\section{Vacancy concentration in a dilute alloy: the Lomer equation}

\subsection{Premises and conventions}

A crystal contains $N_A$ solvent atoms, $N_S$ substitutional solute atoms and $n$ vacancies on one lattice in which every site has $z$ nearest neighbours. Let $N=N_A+N_S$ be the number of atoms. The solute fraction and the vacancy concentration per lattice site are
\begin{equation}
c=\frac{N_S}{N},\qquad C_V=\frac{n}{N+n}.
\label{eq:defs}
\end{equation}
The numbers $N_A$ and $N_S$, the temperature $T$ and the pressure are fixed. The number of lattice sites $N+n$ is free, because an atom taken from the interior can be added at the surface. The derivation uses the following premises.

\begin{enumerate}
\item The crystal is in full thermodynamic equilibrium, so that solutes and vacancies both sample all their arrangements.
\item In the absence of vacancies all arrangements of the solutes have the same free energy.
\item Creating a vacancy without solute neighbours raises the Gibbs free energy by $G_F$. This quantity contains the vibrational entropy of formation but not the configurational entropy.
\item Bringing one solute atom from a distant site to a site next to a vacancy changes the free energy by $-G_B$. Thus $G_B>0$ means attraction. Solutes beyond the nearest-neighbour shell do not interact with the vacancy.
\item Vacancies do not interact with each other, and they are dilute: results are taken to leading order in $n/N$.
\item Solutes are dilute: after the vacancies have been treated, results are taken to first order in $c$.
\end{enumerate}

The abbreviations
\begin{equation}
x=\exp\!\left(-\frac{G_F}{k_BT}\right),\qquad
b=\exp\!\left(\frac{G_B}{k_BT}\right)
\label{eq:xb}
\end{equation}
are used throughout, with $k_B$ the Boltzmann constant. A vacancy with $j$ solute neighbours has the Boltzmann weight $xB_j$, where
\begin{equation}
B_0=1,\qquad B_1=b .
\label{eq:B}
\end{equation}
For $j\ge2$ the factor $B_j$ is a finite positive number, averaged over the arrangements of the $j$ solutes in the shell. Its value will not be needed at first order in $c$.

\subsection{Statistical weight of a crystal with $n$ vacancies}

The vacant sites are chosen first. There are
\begin{equation}
\binom{N+n}{n}=\frac{(N+n)!}{n!\,N!}
\label{eq:choose}
\end{equation}
ways to do so. The solutes are then distributed over the remaining $N$ sites, which can be done in $\binom{N}{N_S}$ ways.

Consider the neighbour shell of one vacancy. If all distributions of the solutes are counted equally, the shell is a sample of $z$ atoms drawn without replacement from $N$ atoms, $N_S$ of which are solutes. For $N\to\infty$ at fixed $c$ and $z$, the probability that the sample contains $j$ solutes becomes
\begin{equation}
P_j=\binom{z}{j}c^j(1-c)^{z-j}.
\label{eq:Pj}
\end{equation}
The Boltzmann factor for solute binding, averaged over these fillings, is
\begin{equation}
W(c)=\sum_{j=0}^{z}P_jB_j .
\label{eq:W}
\end{equation}

For $n$ vacancies the shells are filled one after another. Suppose that $m\le nz$ atoms have been placed already, $s\le m$ of them solutes. The solute fraction of the remaining pool is
\begin{equation}
c'=\frac{N_S-s}{N-m},\qquad
|c'-c|=\frac{|cm-s|}{N-m}\le\frac{nz}{N-nz}.
\label{eq:pool}
\end{equation}
The mean factor of the next shell is therefore $W(c)[1+O(n/N)]$, whatever the filling of the earlier shells. Pairs of vacancies that are adjacent or share a neighbour need a separate argument. Around a given vacancy, the number of sites at which a second vacancy would do this is fixed by the lattice, so the expected number of such pairs is of order $n^2/N$. They too change the logarithm of the total weight by a term of order $n^2/N$. Together with the factor $x$ for each vacancy, the statistical weight is
\begin{equation}
\Omega_n=\frac{(N+n)!}{n!\,N!}\binom{N}{N_S}\,[xW(c)]^n
\exp\!\left[O\!\left(\frac{n^2}{N}\right)\right].
\label{eq:Omega}
\end{equation}
The free energies of the atoms in the vacancy-free crystal give a factor independent of $n$, which has been omitted.

\subsection{Minimum of the Gibbs free energy}

The Gibbs free energy at given $n$ is $-k_BT\ln\Omega_n$ plus a constant. Its minimum is the maximum of $\ln\Omega_n$. With Stirling's formula for large $N$ and $n$,
\begin{equation}
\ln\frac{(N+n)!}{n!\,N!}\simeq (N+n)\ln(N+n)-n\ln n-N\ln N .
\label{eq:stirling}
\end{equation}
Differentiation with respect to $n$ gives
\begin{equation}
\frac{\partial\ln\Omega_n}{\partial n}
=\ln\frac{N+n}{n}+\ln[xW(c)]+O\!\left(\frac nN\right)=0 .
\label{eq:stationary}
\end{equation}
The derivative of the leading logarithm is $1/(N+n)-1/n<0$, so the stationary point is a maximum of $\ln\Omega_n$. To leading order in $n/N$ it lies at
\begin{equation}
C_V=xW(c)=\exp\!\left(-\frac{G_F}{k_BT}\right)\sum_{j=0}^{z}P_jB_j .
\label{eq:general}
\end{equation}
The vacancy concentration of the pure solvent, $C_V=x$, is thus multiplied by the mean binding factor of a randomly filled shell.

\subsection{First order in the solute fraction}

The terms with $j=0$ and $j=1$ in Eq.~(\ref{eq:W}) are
\begin{equation}
P_0B_0=(1-c)^z=1-zc+O(c^2),
\label{eq:P0}
\end{equation}
\begin{equation}
P_1B_1=zc(1-c)^{z-1}b=zcb+O(c^2).
\label{eq:P1}
\end{equation}
Every term with $j\ge2$ contains at least the factor $c^2$. A site with two or more solute neighbours lies in overlapping solute shells, so dropping these terms amounts to treating the solute shells as separate. Inserting the sum of Eqs.~(\ref{eq:P0}) and (\ref{eq:P1}) into Eq.~(\ref{eq:general}) gives the Lomer equation,
\begin{equation}
C_V=\exp\!\left(-\frac{G_F}{k_BT}\right)
\left[1-zc+zc\exp\!\left(\frac{G_B}{k_BT}\right)\right].
\label{eq:lomer}
\end{equation}

The part $x(1-zc)$ counts vacancies without a solute neighbour, and the part $xzcb$ counts vacancies with one. Attraction makes $b>1$ and raises $C_V$ above the value of the pure solvent. Repulsion makes $b<1$ and lowers it. For $G_B=0$ the two terms in $c$ cancel, and the vacancy concentration per site is that of the pure solvent.

\subsection{Vacancy probability next to a solute}

The terms of $W$ also give the distribution of environments. In equilibrium a vacancy has $j$ solute neighbours with probability $P_jB_j/W$. The number of vacancy--solute neighbour pairs is therefore
\begin{equation}
n_p=n\,\frac{\sum_j jP_jB_j}{W}=(N+n)\,x\sum_{j}jP_jB_j ,
\label{eq:pairs}
\end{equation}
where $n=(N+n)xW$ was used. At first order in $c$ the term $j=1$ contributes $zcb$ to the sum, and all others are of order $c^2$. Hence $n_p=(N+n)\,xzcb$.

The $N_S=cN$ solutes have $zcN$ neighbour positions in total. Dividing $n_p$ by this number gives the probability $p$ that a given neighbour site of a given solute is vacant. To leading order in $n/N$ and in $c$,
\begin{equation}
p=xb=\exp\!\left(-\frac{G_F-G_B}{k_BT}\right).
\label{eq:p}
\end{equation}
The expected number of vacancies in the shell of one solute is $zp$. The treatment of the solute pool as undepleted requires
\begin{equation}
zp=z\exp\!\left(-\frac{G_F-G_B}{k_BT}\right)\ll1 ,
\label{eq:unsat}
\end{equation}
which is the condition that the solute shells are unsaturated with vacancies.

\subsection{Origin of the coefficient $-z$}

A count with immobile solutes leads to a different coefficient. Let the solutes be held at fixed sites with separate shells, and let the atoms removed from the interior be added to a region of pure solvent at the surface. To leading order in $x$, each of the $zN_S$ solvent sites next to a solute is vacant with probability $xb$, and each of the other $N_A-zN_S$ solvent sites with probability $x$. Division by $N$ gives
\begin{equation}
C_V^{\mathrm{fixed}}=x\left[1-(z+1)c+zcb\right].
\label{eq:fixed}
\end{equation}
This is smaller than Eq.~(\ref{eq:lomer}) by $xc$.

The difference comes from the configurational entropy of the solutes. For $G_B=0$ the numbers of arrangements in the two cases are
\begin{equation}
\frac{(N+n)!}{n!\,N_A!\,N_S!}\quad\text{(mobile)},\qquad
\frac{(N_A+n)!}{n!\,N_A!}\quad\text{(fixed)}.
\label{eq:counts}
\end{equation}
Maximising each together with the weight $x^n$ gives $n/(N+n)=x$ in the first case and $n/(N_A+n)=x$ in the second. In the mobile case a newly created lattice site is also available to the solutes. Under the premise of full equilibrium the coefficient is therefore $-z$.

\subsection{Check on a linear chain}

The result can be tested on a ring of sites with $z=2$, for which the sum over all arrangements is carried out with a transfer matrix. Let a site carry the weight $y_A$, $y_S$ or $y_V$ according to its occupant, and let each adjacent solute--vacancy pair carry the factor $b$. The transfer matrix is
\begin{equation}
\mathsf T=\begin{pmatrix}
y_A&y_A&y_A\\
y_S&y_S&b\,y_S\\
y_V&b\,y_V&y_V
\end{pmatrix}.
\label{eq:T}
\end{equation}
In equilibrium the chemical potential of the vacancies is zero, which sets $y_V=x$. The Gibbs free energy then equals the sum of atom numbers times chemical potentials. For a long ring this requires the largest eigenvalue $\lambda$ of $\mathsf T$ to be 1, and hence $D=\det(\mathsf 1-\mathsf T)=0$. Expanding the determinant,
\begin{equation}
D=1-y_A-y_S-y_V+y_Sy_V(1-b^2)+y_Ay_Sy_V(b-1)^2 .
\label{eq:D}
\end{equation}

The fraction of sites with occupant $i$ is $y_i\,\partial\ln\lambda/\partial y_i$. At $\lambda=1$ this is proportional to $-y_i\,\partial D/\partial y_i$, with the same factor for all $i$. For $x\to0$ the condition $D=0$ gives $y_A+y_S=1$. The three quantities $-y_i\,\partial D/\partial y_i$ then sum to 1, so that $y_S=c$ and $y_A=1-c$. The vacancy concentration follows as
\begin{equation}
\lim_{x\to0}\frac{C_V}{x}
=1+c(b^2-1)-c(1-c)(b-1)^2=(1-c+cb)^2 .
\label{eq:chain}
\end{equation}
In this chain a vacancy between two solutes has $B_2=b^2$, and Eq.~(\ref{eq:W}) with $z=2$ gives the same expression. Its expansion $1-2c+2cb+O(c^2)$ is the bracket of Eq.~(\ref{eq:lomer}).

\subsection{Temperature dependence}

Let $H_F$ and $H_B$ be the enthalpies belonging to $G_F$ and $G_B$. The Gibbs--Helmholtz relation at constant pressure reads
\begin{equation}
H=\frac{\partial(\beta G)}{\partial\beta},\qquad \beta=\frac1{k_BT}.
\label{eq:GH}
\end{equation}
To first order in $c$, the logarithm of Eq.~(\ref{eq:lomer}) is $\ln C_V=-\beta G_F+zc(\mathrm e^{\beta G_B}-1)$. The slope of an Arrhenius plot of $C_V$ at fixed composition therefore corresponds to the effective enthalpy
\begin{equation}
H_{\mathrm{eff}}=-\frac{\partial\ln C_V}{\partial\beta}
=H_F-zcH_B\exp\!\left(\frac{G_B}{k_BT}\right).
\label{eq:Heff}
\end{equation}
For $H_B>0$ the effective enthalpy lies below $H_F$ and depends on temperature through the exponential factor.

\subsection{Numerical illustration: a silver conductor with antimony}

A silver conductor line contains 1 at\% antimony in substitutional solution and is held at 1200 K. Silver is listed as fcc in the data compiled by D.~N.~Blaschke. In this lattice the nearest neighbours of a site are displaced by half a cube edge along two of the three axes. Three choices of the axis pair and four choices of signs give $z=$ 12. The model takes an assumed formation free energy $G_F=$ 1.0 eV and an assumed binding free energy $G_B=$ 0.1 eV, both at the stated temperature. The results below belong to this model.

The thermal energy is $k_BT=$ 0.1034 eV. From Eq.~(\ref{eq:xb}), the pure solvent has $x$ equal to 63.1 vacancies per million sites, and the binding factor is $b=$ 2.63. The bracket of the Lomer equation is the sum of two parts:
\begin{itemize}
\item vacancies without a solute neighbour: $1-zc=$ 0.880;
\item vacancies with a solute neighbour: $zcb=$ 0.316.
\end{itemize}
The bracket is 1.196, and Eq.~(\ref{eq:lomer}) gives a vacancy concentration of 75.5 per million sites. The solute thus raises the vacancy concentration by 19.6 percent, and 26.4 percent of the vacancies have a solute neighbour.

By Eq.~(\ref{eq:p}), a given neighbour site of an antimony atom is vacant with a probability of 166 per million. The expected number of vacancies in a complete solute shell is 0.199 per hundred solutes. This is below one per hundred, so condition~(\ref{eq:unsat}) is met.

The effect of overlapping solute shells can be estimated with the further assumption that binding free energies add, $B_j=b^j$. Equation~(\ref{eq:W}) then sums to $W=(1-c+cb)^z=$ 1.214, which exceeds the first-order bracket by 1.5 percent. For the assumed parameters, the vacancy concentration of the alloy to first order in $c$ is therefore 1.20 times that of pure silver.

The first-order bracket of the Lomer equation is compared with the full sum $W(c)$ for additive binding, each giving $C_V/x$ as a function of the solute fraction at $T=$ 1200 K, $G_B=$ 0.1 eV and $z=$ 12. The two curves leave the pure solvent with the same slope and are still close at the composition of the example. Towards higher $c$ the full sum rises increasingly above the straight line of the first-order result.

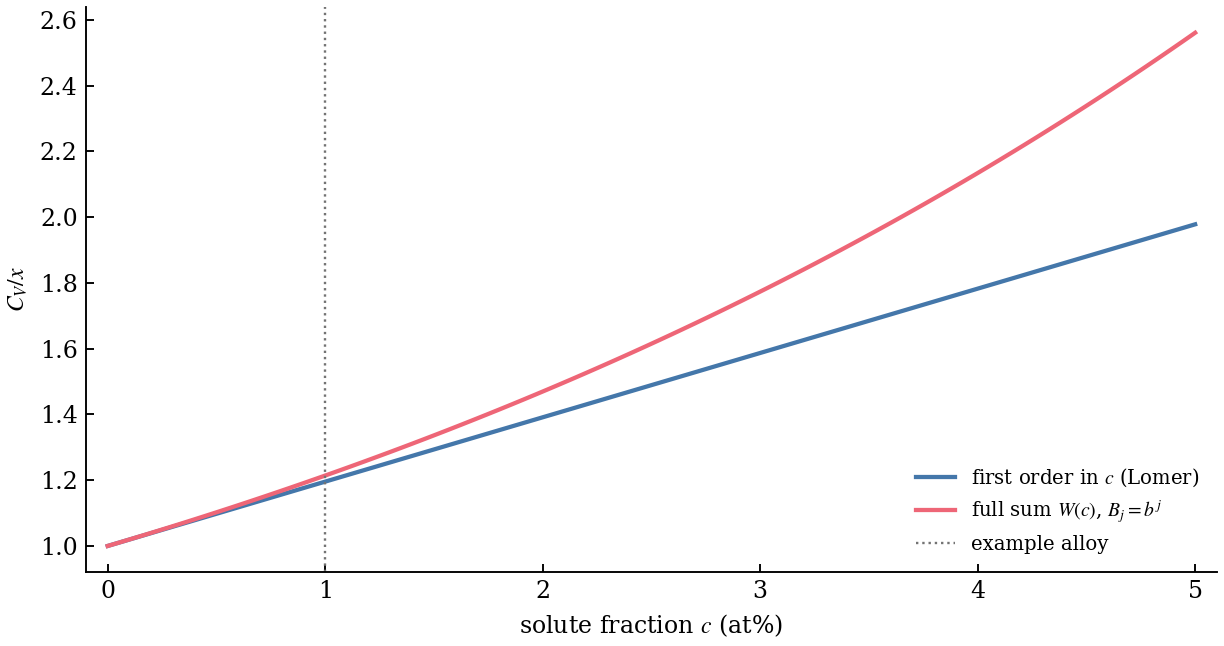

